# Reading bleaching contributions off cumulative curves

You asked how to get a percentage from this plot, and whether your code can keep source blocking and drop the Coulomb terms. The curves give the calculated change in the optical strength $S$ of an exciton line when free electrons and holes are present. The method switches on one mechanism at a time: occupied states block the light source, then they block the electron–hole attraction, then exchange shifts the pair energies. Each curve includes everything switched on before it, so **a single mechanism is the vertical step between two curves**.

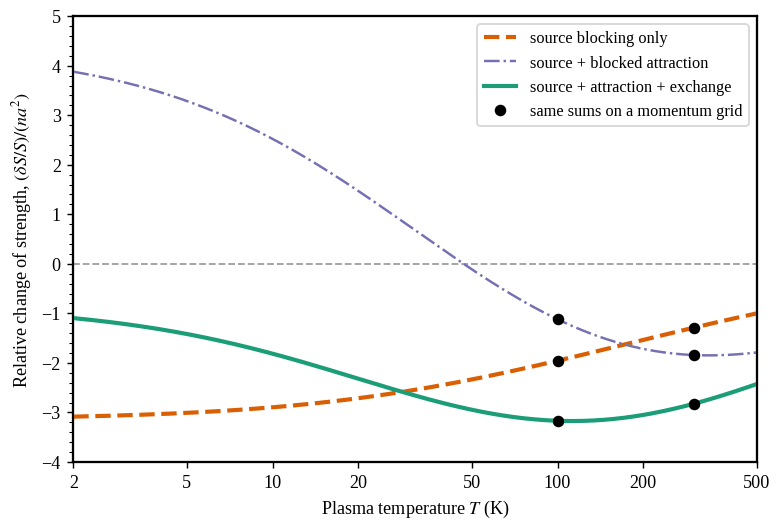

**Getting a number**

Take 300 K, where black dots mark all three curves. Going from dashed to dash-dotted to solid, I read about −1.3, −1.85 and −2.8. The separate contributions are therefore:

- source blocking: −1.3
- blocked attraction: −1.85 − (−1.3) ≈ −0.55
- exchange: −2.8 − (−1.85) ≈ −0.95

To get a fractional change, multiply by $na^2$, where $n$ is the density of each carrier species and $a$ is the exciton's effective Bohr radius, here 6.61 nm. For $n = 10^{10}\ \mathrm{cm^{-2}}$, $na^2 \approx 0.0044$, so the total is $-2.8 \times 0.0044 \approx -1.2\%$. Source blocking alone gives about −0.6%, less than half of that.

**Deciding whether to drop the Coulomb terms**

Find the temperature where the dashed and solid curves cross. Source-only code gives the right total there. Now go straight up to the dash-dotted curve: it's about 3.4 units higher. Blocked attraction adds 3.4 and exchange takes 3.4 away, and each is larger than the source term you kept. The agreement is a cancellation, and it fails as you move to either side. I'd keep both terms.

If you want the temperature at which blocked attraction really contributes nothing, look for the place where the dash-dotted curve meets the *dashed* one. Its crossing of the zero line means something else: there, attraction exactly offsets source blocking.

**What the settings do**

*Temperature* sets which momenta are occupied. Cold carriers block attraction at low momentum, which pushes the pair wavefunction towards higher momenta. The pair becomes more compact and its line stronger, hence the large upward step on the left. Hot carriers also block the higher momenta, and the step eventually turns downward.

*Density* is only a multiplier, because the calculation is first order in the occupations. That holds while they are small. The peak occupation scales as $n/T$, so if you go from 300 K to 30 K, cut the density tenfold to stay equally safe.

*Switching order* changes the intermediate curves but not the steps, again because everything is first order. You can even build a curve that isn't drawn: source plus exchange, without blocked attraction, is the dashed curve plus the solid-minus-dash-dotted step. At 300 K that gives about −2.25.

*Material* changes both conversions. The plot is for an ideally thin layer with electron and hole masses of 0.1 and 0.4 electron masses and a dielectric constant of 10. For the same mass ratio, what counts is $k_BT/\mathrm{Ry}$, with an effective Rydberg Ry of 10.9 meV here. If yours is twice as large, read the plot at half your actual temperature, and use your own $a$ in $na^2$.

**What the dots check**

They repeat the same sums on a momentum grid. Their agreement with the curves supports the numerical evaluation, but it doesn't test the physical approximations.

That matters if you plan to compare with an experiment. This is a Hartree–Fock calculation with unbound carriers, and it leaves out plasma screening and collision broadening. A static estimate of screening alone gives roughly another 1.2% loss of strength at 300 K and the density above, as much as all three plotted mechanisms together. So use the plot to decide which of these terms your code needs, and add screening before you predict a measured bleaching.